## At what depth does the first charge on a trench sidewall change sign?

I have a long silicon trench with vertical walls, 2000 nm deep and 200 nm wide, whose walls carry an oxide-like insulating passivation. Equal fluxes of positive ions and electrons enter the mouth. The electrons follow the cosine law. The ions are nearly vertical, with a Gaussian angular spread of rms value $s=$ 0.03 rad in the trench cross-section. I have been given

$$z_0=w\sqrt{\frac{\sqrt{2\pi}}{4s}},\qquad w\ll z_0\ll \frac{w}{s},$$

for the depth at which an uncharged wall switches from charging negative (above) to charging positive (below). Is there a model small enough to solve by hand that shows where this comes from?

---

## Answer

Yes: keep the cosine-law electrons and replace the whole ion distribution by **two beams**, one leaning towards each wall. The sign change then has a closed form, and its small-angle limit is your formula.

### Premises

- The depth $z$ is measured downwards from the mouth, and $w$ is the width.
- The wall is uncharged and there is no field in the trench, so all paths are straight.
- Ions are singly charged. Every particle stays where it first lands, and no secondary electrons are emitted.
- Each species crosses the mouth uniformly, with $J$ particles per unit area and time.
- A path is labelled by its slope $m=v_x/v_z$ in the cross-section. For small angles, slope and angle agree to first order, so I give the ion slope the rms value $s$.

### One formula for both species

Let $g(m)$ be the normalised distribution of slopes in the flux through the mouth. Particles of slope $m>0$ that land between $z$ and $z+dz$ on one wall entered through a strip of width $m\,dz$, at distance $mz$ from that wall. The strip lies inside the mouth only if $mz\le w$. The flux onto the wall is therefore

$$J_{\rm wall}(z)=J\int_0^{w/z} m\,g(m)\,dm .$$

**Electrons.** Let $n=v_y/v_z$ be the slope along the trench. The cosine law $\cos\theta\,d\Omega/\pi$ becomes $dm\,dn/[\pi(1+m^2+n^2)^2]$. Integrating over $n$ gives

$$g_e(m)=\frac{1}{2(1+m^2)^{3/2}},\qquad 
\frac{J_e(z)}{J}=\frac12\left(1-\frac{z}{\sqrt{z^2+w^2}}\right).$$

**Ions.** Take half of them with slope $+t$ and half with slope $-t$, where $0<t<1$. A single direction would have to be vertical to treat both walls alike, and it would then miss both. Two is thus the smallest number that works. Each wall receives

$$\frac{J_i(z)}{J}=\frac t2\qquad (z<w/t).$$

### Solving the two-beam model

With elementary charge $e$, the initial charging rate per unit wall area is

$$\dot\sigma(z)=e(J_i-J_e)=\frac{eJ}{2}\left(t-1+\frac{z}{\sqrt{z^2+w^2}}\right)\qquad (z<w/t).$$

It starts at $eJ(t-1)/2<0$ at the mouth and increases with $z$. Setting it to zero gives $z/\sqrt{z^2+w^2}=1-t$, and hence

$$\boxed{z_*=w\,\frac{1-t}{\sqrt{t(2-t)}}}$$

The wall charges negative above $z_*$ and positive between $z_*$ and $w/t$. The crossing does lie in the illuminated range: $z_*<w/t$ requires $t(1-t)^2<2-t$, and for $0<t<1$ the left side is below 1 and the right side above 1.

### Choosing the beam slope

The wall flux is weighted by $m$, so the beams must reproduce the mean absolute slope of the Gaussian, not its rms slope:

$$t=\langle|m|\rangle=s\sqrt{\frac2\pi}.$$

Setting $t=s$ instead would multiply the leading small-angle depth by $(2/\pi)^{1/4}=$ 0.893.

### Numbers for your trench

Here $t=$ 0.0239, and the two-beam model gives

$$z_*=\text{ }$$ **898 nm**, or 4.49 trench widths.

The fluxes at four depths, in units of $J$, are:

| Depth (nm) | Ions | Electrons | Ions minus electrons |
|---:|---:|---:|---:|
| 500 | 0.0120 | 0.0358 | −0.0238 |
| 898 | 0.0120 | 0.0120 | 0 |
| 1500 | 0.0120 | 0.00439 | 0.00758 |
| 2000 | 0.0120 | 0.00248 | 0.00949 |

The beams light the wall down to $w/t=$ 8360 nm, which is below the trench floor. The lower part of your wall therefore starts positive all the way down.

The electron flux falls below the constant ion flux at $z_*=$ 898 nm. Both fluxes of the two-beam model are plotted on a logarithmic scale from the mouth to the trench floor, with $w=$ 200 nm and $s=$ 0.03 rad held fixed. To the left of the marked depth the wall charges negative, to the right positive.

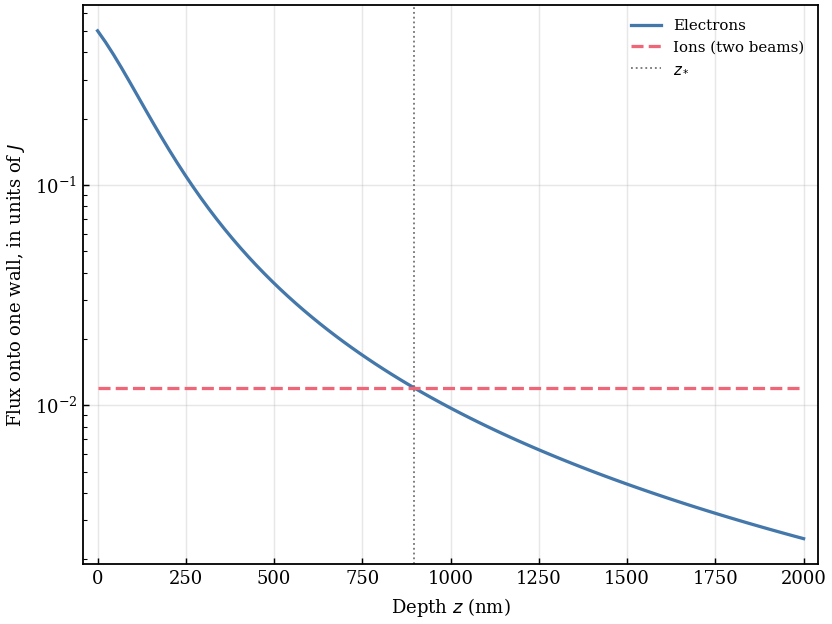

Since $z_*/w$ depends on $t$ alone, the reversal sits at a fixed aspect ratio. At the same depth and ion spread, a trench wider than 446 nm would have $z_*$ below its floor, and its entire wall would start negative.

### Comparison with the general formula

For the full Gaussian, the same wall integral gives

$$\frac{J_i(z)}{J}=\frac{s}{\sqrt{2\pi}}\left[1-\exp\left(-\frac{w^2}{2s^2z^2}\right)\right].$$

Now apply your two conditions:

- For $z\ll w/s$ the exponential drops out, leaving $J_i/J\to s/\sqrt{2\pi}$. This equals the two-beam value $t/2$.
- For $w\ll z$ the electron flux becomes $J_e/J\to w^2/(4z^2)$.

Equating the two limits gives $z^2=w^2\sqrt{2\pi}/(4s)$, which is your formula. In terms of the beam slope it reads $z_0=w/\sqrt{2t}$. The closed form expands as

$$z_*=z_0\,\frac{1-t}{\sqrt{1-t/2}}=z_0\left(1-\frac{3t}{4}+O(t^2)\right).$$

For your trench:

| Calculation | Reversal depth (nm) |
|---|---:|
| General formula $z_0$ | 914.08 |
| Two beams, closed form $z_*$ | 897.59 |
| Full Gaussian, numerical root | 897.59 |

The general formula lies above $z_*$ by 1.8 % of $z_*$. This gap comes from the far-field form of the electron flux. The exponential that the two beams omit is 2.8 × 10⁻¹² at $z_0$.

Your two conditions are really one. At the reversal depth,

$$\frac{w}{z_0}=\sqrt{2t},\qquad \frac{z_0}{w/s}=\sqrt{\frac{s\sqrt{2\pi}}{4}},$$

and both ratios vanish as $\sqrt s$. A small ion spread therefore secures both.

### Does the Gaussian reverse again deeper down?

No, for $s<1/\sqrt3$, which covers your case. Consider

$$\frac{g_i}{g_e}=\frac{2}{s\sqrt{2\pi}}\,e^{-m^2/(2s^2)}(1+m^2)^{3/2}.$$

This ratio starts above 1 at $m=0$. The derivative of its logarithm with respect to $m^2$ is $-1/(2s^2)+3/[2(1+m^2)]$, which is negative for $s^2<1/3$, so the ratio falls steadily to zero.

The net flux $J\int_0^{w/z}m(g_i-g_e)\,dm$ thus first rises from zero as $w/z$ grows, then falls towards $J(s/\sqrt{2\pi}-1/2)<0$. It crosses zero once. Large $w/z$ means near the mouth, so the wall is negative above the crossing and positive everywhere below it.

The two-beam model departs from this below $w/t$, where its ions no longer reach the wall and the electrons charge it negative. Your trench ends before that depth.